**1. Two electron reservoirs with Fermi-function occupations are joined by an idealised ballistic channel. What are their temperatures?**

On each side, take the energies at which the curve crosses the two dotted lines. Since $f=3/4$ and $f=1/4$ lie at $\mu\mp kT\ln3$, their separation is $2kT\ln3\approx2.20\,kT$, whatever the chemical potential $\mu$. For reservoir 1 it is about 0.95 meV, so $kT_1\approx0.43$ meV and $T_1\approx5$ K. The same construction on the right gives $T_2\approx3$ K.

**2. The channel's single mode transmits everything above $E_0$ and nothing below. Does a net current flow?**

Velocity cancels the one-dimensional density of states, so each reservoir's outflow is proportional to the area

$$J_i=\int_{E_0}^{\infty}f_i\,dE=-kT_i\ln\left[1-f_i(E_0)\right].$$

One reading per side is enough: the occupation where the curve crosses the threshold line. With $kT_1=0.43$ meV and $kT_2=0.26$ meV, both areas come to 0.24 meV, within a reading error of about 0.01 meV. The cooler reservoir makes up for its shorter tail with a higher occupation at threshold. The drawing shows an open circuit.

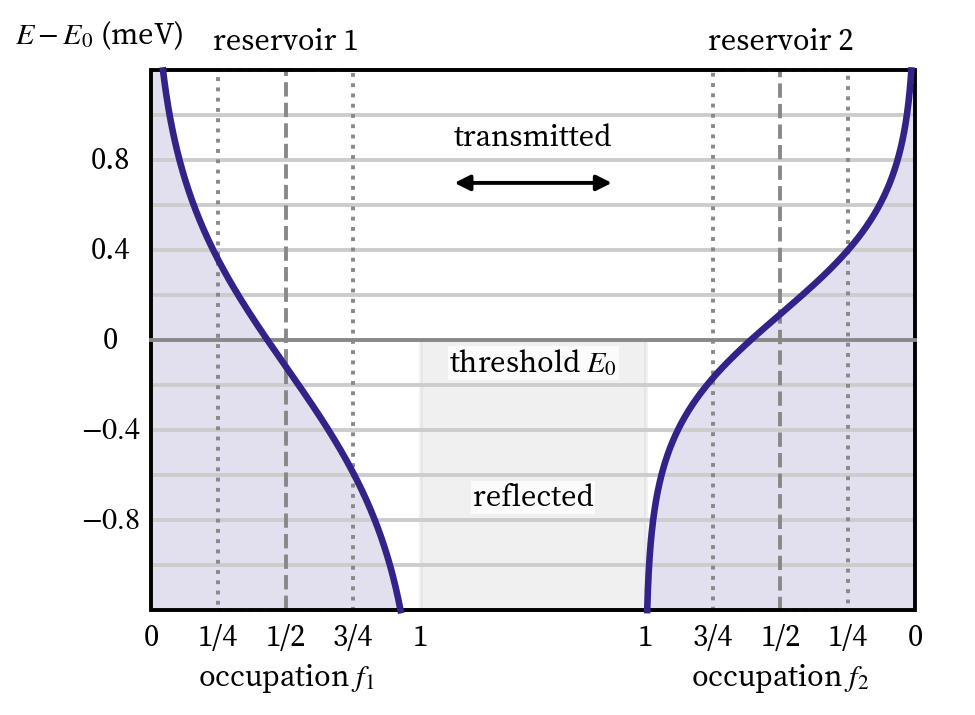

**3. Which way does heat flow, and at what energy does the exchange change direction?**

Occupation is measured from the outer wall on each side. Compare the two curves at 0.2 meV, then at 0.8 meV: the larger occupation changes sides. The dashed lines show half filling at $\mu_1=E_0-\delta$ and $\mu_2=E_0+\delta$. Equal occupation requires $(E-\mu_1)/T_1=(E-\mu_2)/T_2$, hence

$$E^*-E_0=\delta\,\frac{T_1+T_2}{T_1-T_2}=4\delta .$$

Read $\delta$ from either dashed line to place $E^*$. Above it the net flow runs from 1 to 2; between $E_0$ and $E^*$ it runs back. The numbers balance, but the electrons going from 1 to 2 carry more energy, so heat flows from the hot side to the cold one.

**4. Erase the grey block, the threshold line and the energy labels, but keep the scale. If the circuit is known to be open, can the two curves still locate the threshold?**

Yes, and uniquely, for a sharp step. Lower a trial threshold from high energy and accumulate $\int(f_1-f_2)\,dE$ above it. The sum grows until $E^*$, then falls steadily, because $f_2>f_1$ everywhere below. Carried over all energies it would end at $\mu_1-\mu_2=-2\delta$, which is negative, so it passes through zero exactly once. That energy is $E_0$.

The sharpness has to be known beforehand. Zero current supplies one equation, enough for the position of a step but not for its width as well: a step rounded by tunnelling, suitably shifted, could balance the same two curves.